\paragraph{Premises and conventions.}
The order $\nu$ and the argument $x$ are real and positive, and a fractional power of a positive number is the positive root. The function $J_\nu$ is the solution of Bessel's equation
\begin{equation}\label{eq:bessel}
\frac{d}{dx}\left(x\,\frac{dJ_\nu}{dx}\right)=\left(\frac{\nu^2}{x}-x\right)J_\nu
\end{equation}
whose series begins with $(x/2)^\nu/\Gamma(\nu+1)$. We take as known Schl\"afli's representation, valid for $x>0$,
\begin{equation}\label{eq:schlafli}
J_\nu(x)=\frac{1}{2\pi i}\int_{\infty-i\pi}^{\infty+i\pi}e^{\Phi}\,dw,\qquad \Phi=x\sinh w-\nu w .
\end{equation}
The path comes in along $\mathrm{Im}\,w=-\pi$ and leaves along $\mathrm{Im}\,w=\pi$. The Airy function is defined by
\begin{equation}\label{eq:airy}
\mathrm{Ai}(z)=\frac{1}{2\pi i}\int_L e^{\Phi_0}\,ds,\qquad \Phi_0=\frac{s^3}{3}-zs ,
\end{equation}
where $L$ comes in to the origin along the ray $\arg s=-\pi/3$ and leaves along $\arg s=\pi/3$. On both rays $s^3=-|s|^3$, so the integral converges for every $z$ and may be differentiated under the integral sign.

The limit studied is $\nu\to\infty$ with
\begin{equation}\label{eq:region}
x=\nu+a\,\nu^{1/3},\qquad |a|\le A ,
\end{equation}
where $A$ is fixed and $\nu$ is large enough that $x>0$. The letter $C$ denotes constants that may change from line to line. These constants, and those implied by the symbol $O$, may depend on $A$ but not on $\nu$ or $a$, unless $a$ is said to be fixed.

\paragraph{Where the cube root comes from.}
The saddle points of $\Phi$ satisfy $\cosh w=\nu/x$. The two that lie nearest the origin are real for $x<\nu$ and imaginary for $x>\nu$, and they merge at $w=0$ when $x=\nu$. The second derivative $x\sinh w$ vanishes there, so the local form of the exponent is cubic:
\begin{equation}\label{eq:split}
\Phi=\nu(\sinh w-w)+(x-\nu)\sinh w=\frac{\nu w^3}{6}+(x-\nu)w+\cdots .
\end{equation}
The cubic term is of order one for $w$ of order $\nu^{-1/3}$. On that scale the linear term is of order one for $x-\nu$ of order $\nu^{1/3}$, which is the region \eqref{eq:region}. To turn $\nu w^3/6$ into the $s^3/3$ of \eqref{eq:airy}, and $(x-\nu)w$ into $-zs$, we set
\begin{equation}\label{eq:scale}
\varepsilon=\left(\frac{2}{\nu}\right)^{1/3},\qquad w=\varepsilon s,\qquad z=\varepsilon(\nu-x)=-2^{1/3}a .
\end{equation}
Positive $z$ thus means $x<\nu$. With $\nu=2/\varepsilon^3$ and $x-\nu=-z/\varepsilon$, the series of $\sinh$ gives
\begin{equation}\label{eq:phase}
\Phi=\frac{2}{\varepsilon^3}\,(\sinh\varepsilon s-\varepsilon s)-\frac{z}{\varepsilon}\sinh\varepsilon s
=\Phi_0+\varepsilon^2\Phi_1+\cdots,\qquad \Phi_1=\frac{s^5}{60}-\frac{zs^3}{6}.
\end{equation}
The exponent is even in $\varepsilon$, so the expansion proceeds in powers of $\varepsilon^2$, that is, of $\nu^{-2/3}$.

\paragraph{Why the neighbourhood of the origin decides the integral.}
The integrand of \eqref{eq:schlafli} is entire, so by Cauchy's theorem the finite part of the path can be moved. We take two straight segments $w=re^{\pm i\pi/3}$ with $0\le r\le r_0=2\pi/\sqrt3$. They end at $u_0\pm i\pi$, where $u_0=\pi/\sqrt3$, and are continued by the half-lines $w=u\pm i\pi$ with $u\ge u_0$.

On the half-lines $\sinh w=-\sinh u$, and therefore $|e^\Phi|=e^{-x\sinh u-\nu u}\le e^{-\nu u}$. Together they contribute at most $e^{-\nu u_0}/(\pi\nu)$ to $|J_\nu|$, which falls faster than any power of $\varepsilon$.

On the segments the real part of $w^{2k+1}$ is $r^{2k+1}\cos[(2k+1)\pi/3]$. This cosine is $-1$ for $k=1$, and is either $-1$ or $1/2$ for every other $k$. Replacing it by $1/2$ in all terms beyond the cubic one gives
\begin{equation}\label{eq:kappa}
\mathrm{Re}(\sinh w-w)\le-\left[\frac16-\kappa(r)\right]r^3,\qquad
\kappa(r)=\frac{\sinh r-r-r^3/6}{2r^3}.
\end{equation}
The function $\kappa$ is a power series with positive coefficients, so it increases with $r$, and $\kappa(r_0)=0.0756$ is less than $1/12$. Hence $\mathrm{Re}(\sinh w-w)\le-r^3/12$ along the whole of both segments. In the same way $|\sinh w|\le r\,(\sinh r_0)/r_0$. Inserting these two bounds in \eqref{eq:phase}, with $r=\varepsilon|s|$, we find
\begin{equation}\label{eq:bound}
\mathrm{Re}\,\Phi\le-\frac{|s|^3}{6}+C|s| .
\end{equation}
The right side does not contain $\varepsilon$. The limiting exponent obeys the same bound, because $\mathrm{Re}\,\Phi_0\le-|s|^3/3+|z||s|$ on $L$.

\paragraph{Why the expansion may be integrated term by term.}
The segments reach out to $|s|=r_0/\varepsilon$, so a remainder estimate is needed that holds along their full length. Write $\delta=\Phi-\Phi_0$. Since $|\varepsilon s|\le r_0$, Taylor's theorem applied to $\sinh\varepsilon s$ gives
\begin{equation}
|\delta|\le C\varepsilon^2\left(|s|^3+|s|^5\right),\qquad
|\delta-\varepsilon^2\Phi_1|\le C\varepsilon^4\left(|s|^5+|s|^7\right).
\end{equation}
For the exponential we use the integral form of the remainder,
\begin{equation}
e^{\Phi}-e^{\Phi_0}(1+\delta)=\delta^2\int_0^1(1-\theta)\,e^{\Phi_0+\theta\delta}\,d\theta .
\end{equation}
The exponent $\Phi_0+\theta\delta=(1-\theta)\Phi_0+\theta\Phi$ is a weighted mean of two quantities that obey \eqref{eq:bound}, so it obeys \eqref{eq:bound} too. It follows that
\begin{equation}
\left|e^{\Phi}-e^{\Phi_0}\left(1+\varepsilon^2\Phi_1\right)\right|
\le C\varepsilon^4\left(1+|s|^{10}\right)e^{-|s|^3/6+C|s|}.
\end{equation}
The integral of the right side over $L$ is a finite constant times $\varepsilon^4$. In the two retained terms the segments may be extended to infinity, because the added pieces have $|s|\ge r_0/\varepsilon$ and the factor $e^{-|s|^3/3}$ makes them fall faster than any power of $\varepsilon$. With $dw=\varepsilon\,ds$ we obtain
\begin{equation}\label{eq:integrated}
J_\nu(x)=\frac{\varepsilon}{2\pi i}\int_L e^{\Phi_0}\left(1+\varepsilon^2\Phi_1\right)ds+O(\varepsilon^5).
\end{equation}

\paragraph{Why the correction needs no new function.}
Each derivative of \eqref{eq:airy} with respect to $z$ brings down a factor $-s$. A factor $s^k$ in the integrand therefore produces $(-1)^k\mathrm{Ai}^{(k)}(z)$. In particular $\mathrm{Ai}''-z\,\mathrm{Ai}$ has the integrand $(s^2-z)e^{\Phi_0}$. This is the $s$-derivative of $e^{\Phi_0}$, which vanishes at both ends of $L$. So $\mathrm{Ai}''=z\,\mathrm{Ai}$, and repeated differentiation gives
\begin{equation}
\mathrm{Ai}'''=\mathrm{Ai}+z\,\mathrm{Ai}',\qquad
\mathrm{Ai}^{(4)}=2\,\mathrm{Ai}'+z^2\mathrm{Ai},\qquad
\mathrm{Ai}^{(5)}=4z\,\mathrm{Ai}+z^2\mathrm{Ai}' .
\end{equation}
The term $\Phi_1$ in \eqref{eq:integrated} then contributes
\begin{equation}\label{eq:B}
B(z)=-\frac{1}{60}\,\mathrm{Ai}^{(5)}+\frac{z}{6}\,\mathrm{Ai}'''
=\frac{z}{10}\,\mathrm{Ai}(z)+\frac{3z^2}{20}\,\mathrm{Ai}'(z),
\end{equation}
and the expansion becomes
\begin{equation}\label{eq:main}
J_\nu\!\left(\nu-\frac{z}{\varepsilon}\right)=\varepsilon\left[\mathrm{Ai}(z)+\varepsilon^2B(z)+O(\varepsilon^4)\right].
\end{equation}
In the original variables its leading term is the transition-region form
\begin{equation}\label{eq:lead}
J_\nu\!\left(\nu+a\nu^{1/3}\right)=\left(\frac{2}{\nu}\right)^{1/3}\mathrm{Ai}\!\left(-2^{1/3}a\right)+O(\nu^{-1}),
\end{equation}
uniformly for $|a|\le A$. The error stated here is an absolute one. For fixed $a$ at which the Airy function does not vanish, it implies that the ratio of $J_\nu$ to the Airy term is $1+O(\nu^{-2/3})$. At a zero of the Airy function the leading term vanishes, and $J_\nu=\varepsilon^3B+O(\varepsilon^5)$.

\paragraph{The constant at $x=\nu$.}
At $z=0$ the integrand of \eqref{eq:airy} is $e^{-\rho^3/3}$ on both rays, with $\rho=|s|$. The directions of the rays supply the factor $(e^{i\pi/3}-e^{-i\pi/3})/(2\pi i)=\sqrt3/(2\pi)$. Taking $\rho^3/3$ as the variable turns the remaining integral into Euler's integral for the gamma function:
\begin{equation}\label{eq:Ai0}
\mathrm{Ai}(0)=\frac{\sqrt3}{2\pi}\int_0^\infty e^{-\rho^3/3}\,d\rho
=\frac{\sqrt3}{2\pi}\,3^{-2/3}\,\Gamma(1/3)=\frac{\Gamma(1/3)}{2\pi\,3^{1/6}} .
\end{equation}
Because $B(0)=0$, the relative correction of order $\nu^{-2/3}$ is absent at this point, and
\begin{equation}\label{eq:turn}
J_\nu(\nu)=c_0\,\nu^{-1/3}\left[1+O(\nu^{-4/3})\right],\qquad
c_0=\frac{2^{1/3}\,\Gamma(1/3)}{2\pi\,3^{1/6}}=0.4473.
\end{equation}

\paragraph{How $K_{1/3}$ enters.}
For $z>0$ put $\zeta=\frac23z^{3/2}$ and $\mathrm{Ai}(z)=\sqrt z\,f(\zeta)$. Since $d\zeta/dz=\sqrt z$, two differentiations give
\begin{equation}
\mathrm{Ai}''-z\,\mathrm{Ai}=z^{3/2}\left[\frac{d^2f}{d\zeta^2}+\frac1\zeta\frac{df}{d\zeta}-\left(1+\frac{1}{9\zeta^2}\right)f\right]=0 .
\end{equation}
This is the modified Bessel equation of order $1/3$. Its solutions are combinations of $I_{1/3}$, which grows exponentially, and $K_{1/3}$, which is positive and decays. On $L$ we have $|e^{-zs}|=e^{-z|s|/2}$, so \eqref{eq:airy} gives $|\mathrm{Ai}(z)|\le2/(\pi z)$, which excludes $I_{1/3}$. Thus $f$ is a multiple of $K_{1/3}$.

The multiple follows from the small-argument law $K_{1/3}(\zeta)\sim\frac12\Gamma(1/3)(\zeta/2)^{-1/3}$. By this law $\sqrt z\,K_{1/3}(\zeta)$ tends to $\frac12\,3^{1/3}\,\Gamma(1/3)$ as $z\to0$. Dividing \eqref{eq:Ai0} by this limit gives $1/(\pi\sqrt3)$, so
\begin{equation}\label{eq:AiK}
\mathrm{Ai}(z)=\frac1\pi\sqrt{\frac z3}\;K_{1/3}\!\left(\tfrac23z^{3/2}\right),\qquad z>0 .
\end{equation}
With $z=\varepsilon(\nu-x)$ and $\varepsilon^3=2/\nu$, the leading term of \eqref{eq:main} is, for $x<\nu$,
\begin{equation}\label{eq:Kform}
\varepsilon\,\mathrm{Ai}(z)=\frac1\pi\sqrt{\frac{2(\nu-x)}{3\nu}}\;
K_{1/3}\!\left(\frac{[2(\nu-x)]^{3/2}}{3\sqrt\nu}\right).
\end{equation}

\paragraph{In what sense this is the Nicholson--Watson form.}
Let $z>0$ be fixed. By Nicholson's form we mean the right side of \eqref{eq:Kform} with $x$ in place of $\nu$ in the two denominators. Since $x/\nu=1-z\varepsilon^2/2$, this replacement multiplies the prefactor and the argument by factors $1+O(\varepsilon^2)$. The function $K_{1/3}$ is smooth and positive near the fixed value $\zeta$, so the whole expression changes by a factor $1+O(\varepsilon^2)$.

By Watson's form we mean
\begin{equation}\label{eq:watson}
W=\frac{T}{\pi\sqrt3}\,\exp\!\left[\nu\left(T+\frac{T^3}{3}-\mathrm{artanh}\,T\right)\right]
K_{1/3}\!\left(\frac{\nu T^3}{3}\right),\qquad T=\sqrt{1-\frac{x^2}{\nu^2}} .
\end{equation}
Here $T^2=z\varepsilon^2-z^2\varepsilon^4/4$, so $T=\varepsilon\sqrt z\,[1+O(\varepsilon^2)]$ and $\nu T^3/3=\zeta\,[1+O(\varepsilon^2)]$. The series $\mathrm{artanh}\,T=T+T^3/3+T^5/5+\cdots$ reduces the exponent to $-\frac25z^{5/2}\varepsilon^2+O(\varepsilon^4)$. Comparison with \eqref{eq:AiK} gives $W=\varepsilon\,\mathrm{Ai}(z)\,[1+O(\varepsilon^2)]$. The Airy, Nicholson and Watson forms therefore have the same leading term at fixed $a<0$, and they agree with $J_\nu$ and with one another to relative order $\nu^{-2/3}$.

\paragraph{Why no zero precedes the transition region.}
Equation \eqref{eq:main} covers a neighbourhood of $x=\nu$, so zeros at smaller $x$ must be excluded separately. The leading term of the series shows that $J_\nu$ and $J_\nu'$ are both positive for small $x>0$. Suppose that the first positive zero were at some $x_*\le\nu$. On $0<x<x_*$ the right side of \eqref{eq:bessel} would be positive, so $xJ_\nu'$ would increase and stay positive. Then $J_\nu$ would increase up to $x_*$ and could not vanish there. This contradiction proves that $J_\nu(x)>0$ for $0<x\le\nu$.

\paragraph{Which Airy zero belongs to the first Bessel zero.}
By \eqref{eq:Ai0} and \eqref{eq:AiK}, $\mathrm{Ai}$ is positive for $z\ge0$. For $z<-1$, Sturm's comparison of $y''=zy$ with $y''=-y$ shows that it has zeros. Each is simple, because a solution that vanishes together with its derivative vanishes identically. Numerical solution of $\mathrm{Ai}(z)=0$ gives the largest one as $z_1=-2.33811$.

Choose a small $b>0$. On the interval $z_1+b\le z\le0$ the Airy function has a positive minimum, and at $z_1-b$ it is negative. By \eqref{eq:main}, $J_\nu/\varepsilon$ converges uniformly to $\mathrm{Ai}$, so for large $\nu$ it too is positive on that interval and negative at $z_1-b$. As there is no zero with $x\le\nu$, the first positive zero $j_{\nu,1}$ corresponds to a point $z=z_1+\eta$ with $|\eta|<b$. Since $b$ can be taken arbitrarily small, $\eta\to0$ as $\nu\to\infty$.

\paragraph{Where the third term of the zero comes from.}
Setting \eqref{eq:main} to zero gives first $\mathrm{Ai}'(z_1)\,\eta\,[1+O(\eta)]=O(\varepsilon^2)$, and hence $\eta=O(\varepsilon^2)$. Terms in $\eta^2$ and $\varepsilon^2\eta$ are then $O(\varepsilon^4)$, and the condition becomes
\begin{equation}
\mathrm{Ai}'(z_1)\,\eta+\varepsilon^2B(z_1)=O(\varepsilon^4).
\end{equation}
By \eqref{eq:B}, $B(z_1)=\frac{3}{20}z_1^2\,\mathrm{Ai}'(z_1)$. The nonzero factor $\mathrm{Ai}'(z_1)$ cancels, leaving $\eta=-\frac{3}{20}z_1^2\varepsilon^2+O(\varepsilon^4)$. We return to $x$ through $j_{\nu,1}=\nu-(z_1+\eta)/\varepsilon$ and find
\begin{equation}\label{eq:zero}
j_{\nu,1}=\nu+c_1\nu^{1/3}+c_2\nu^{-1/3}+O(\nu^{-1}),
\end{equation}
with the coefficients
\begin{equation}
c_1=\frac{|z_1|}{2^{1/3}}=1.8558,\qquad
c_2=\frac{3}{20}\,2^{1/3}z_1^2=\frac{3}{10}\,c_1^2=1.0332.
\end{equation}
The leading form \eqref{eq:lead} vanishes at $\nu+c_1\nu^{1/3}$, so it supplies the first two terms. The third term comes from the part of $B$ that contains $\mathrm{Ai}'$.

\paragraph{Illustration: the front of an atom spreading in an optical lattice.}
We model a single Rb atom in a one-dimensional optical lattice by an infinite chain of spacing $d$. The chain has one state per site, equal site energies, chosen as zero, and a hopping energy $g>0$ between nearest neighbours. The evolution is coherent, and the atom starts on site $0$. Its amplitudes obey
\begin{equation}\label{eq:chain}
i\hbar\,\frac{d\psi_n}{dt}=-g\,(\psi_{n+1}+\psi_{n-1}),\qquad \psi_n(0)=\delta_{n0}.
\end{equation}
Put $\tau=2gt/\hbar$ and $\psi_n=i^nJ_n(\tau)$. By the recurrence $2J_n'=J_{n-1}-J_{n+1}$, both sides of \eqref{eq:chain} equal $g\,i^{n+1}(J_{n-1}-J_{n+1})$, and $J_n(0)=\delta_{n0}$ meets the initial condition. The probability of finding the atom on site $n$ is therefore $P_n=J_n(\tau)^2$. For $n>0$ the site number is the order, and the scaled time is the argument.

We define the arrival of the front at site $n$ by $\tau=n$, that is, by the time $t_n=n\hbar/(2g)$. The front thus moves ballistically, at the speed $v=2gd/\hbar$. By \eqref{eq:turn} the probability on arrival is $c_0^2\,n^{-2/3}$ to leading order. By \eqref{eq:zero} the first pulse ends, with $P_n=0$, after a further time
\begin{equation}\label{eq:delay}
\Delta t=\frac{\hbar}{2g}\left[c_1n^{1/3}+c_2n^{-1/3}+O(n^{-1})\right].
\end{equation}
This delay grows as $n^{1/3}$, while its ratio to the arrival time falls as $n^{-2/3}$.

Take the assumed model parameters $g/(2\pi\hbar)=100$~Hz and $d=500$~nm, and observe site $n=27$. In this model the front moves at $0.628$~mm/s and reaches the site at $t_n=21.49$~ms. The probability on arrival is $0.02223$ from \eqref{eq:turn}, against $0.02222$ from direct evaluation of $J_n(n)^2$. The table follows $J_n(\tau)$ through the front, at $\tau=n+an^{1/3}$.

\begin{center}
\begin{tabular}{rcccc}
\hline
$a$ & $t$ (ms) & $\varepsilon\,\mathrm{Ai}$ & $\varepsilon\,\mathrm{Ai}+\varepsilon^3B$ & $J_n(\tau)$ \\
\hline
$-1$ & $19.10$ & $0.04132$ & $0.04003$ & $0.03990$ \\
$0$ & $21.49$ & $0.14910$ & $0.14910$ & $0.14908$ \\
$1$ & $23.87$ & $0.21781$ & $0.21554$ & $0.21535$ \\
\hline
\end{tabular}
\end{center}

In the first row the front has not yet arrived, and the $K_{1/3}$ expression \eqref{eq:Kform} gives $0.04132$, the same value as $\varepsilon\,\mathrm{Ai}$. In the first and third rows the term $\varepsilon^3B$ brings the value closer to $J_n(\tau)$.

The plot below follows $J_n(\tau)$ and the two approximations through the whole first pulse on site $n=27$, with $z=\varepsilon(n-\tau)$. The amplitude is still rising at the arrival $\tau=n$, and it peaks only afterwards. The leading term $\varepsilon\,\mathrm{Ai}$ reproduces the shape of the pulse but crosses zero too early, while $\varepsilon\,\mathrm{Ai}+\varepsilon^3B$ stays close to $J_n(\tau)$ up to the first zero and drifts away beyond it.

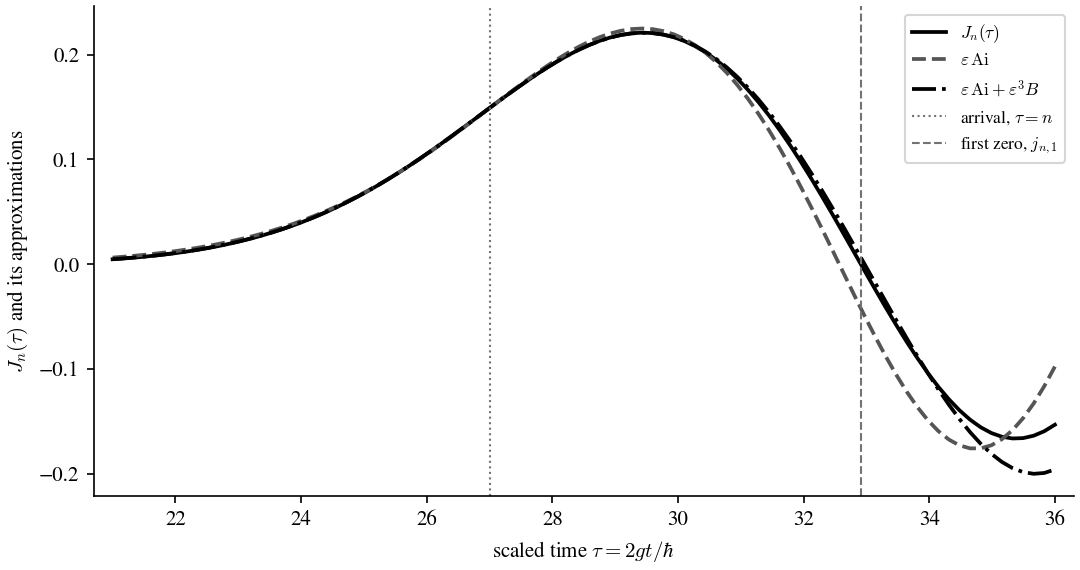

For the first zero, two terms of \eqref{eq:zero} give $\tau=32.5673$ and three terms give $32.9117$, while numerical solution of $J_n(\tau)=0$ gives $32.9112$. At this site the third term reduces the error by a factor of more than a hundred. By \eqref{eq:delay} the probability on the site first returns to zero $4.70$~ms after the arrival of the front, at $t=26.19$~ms.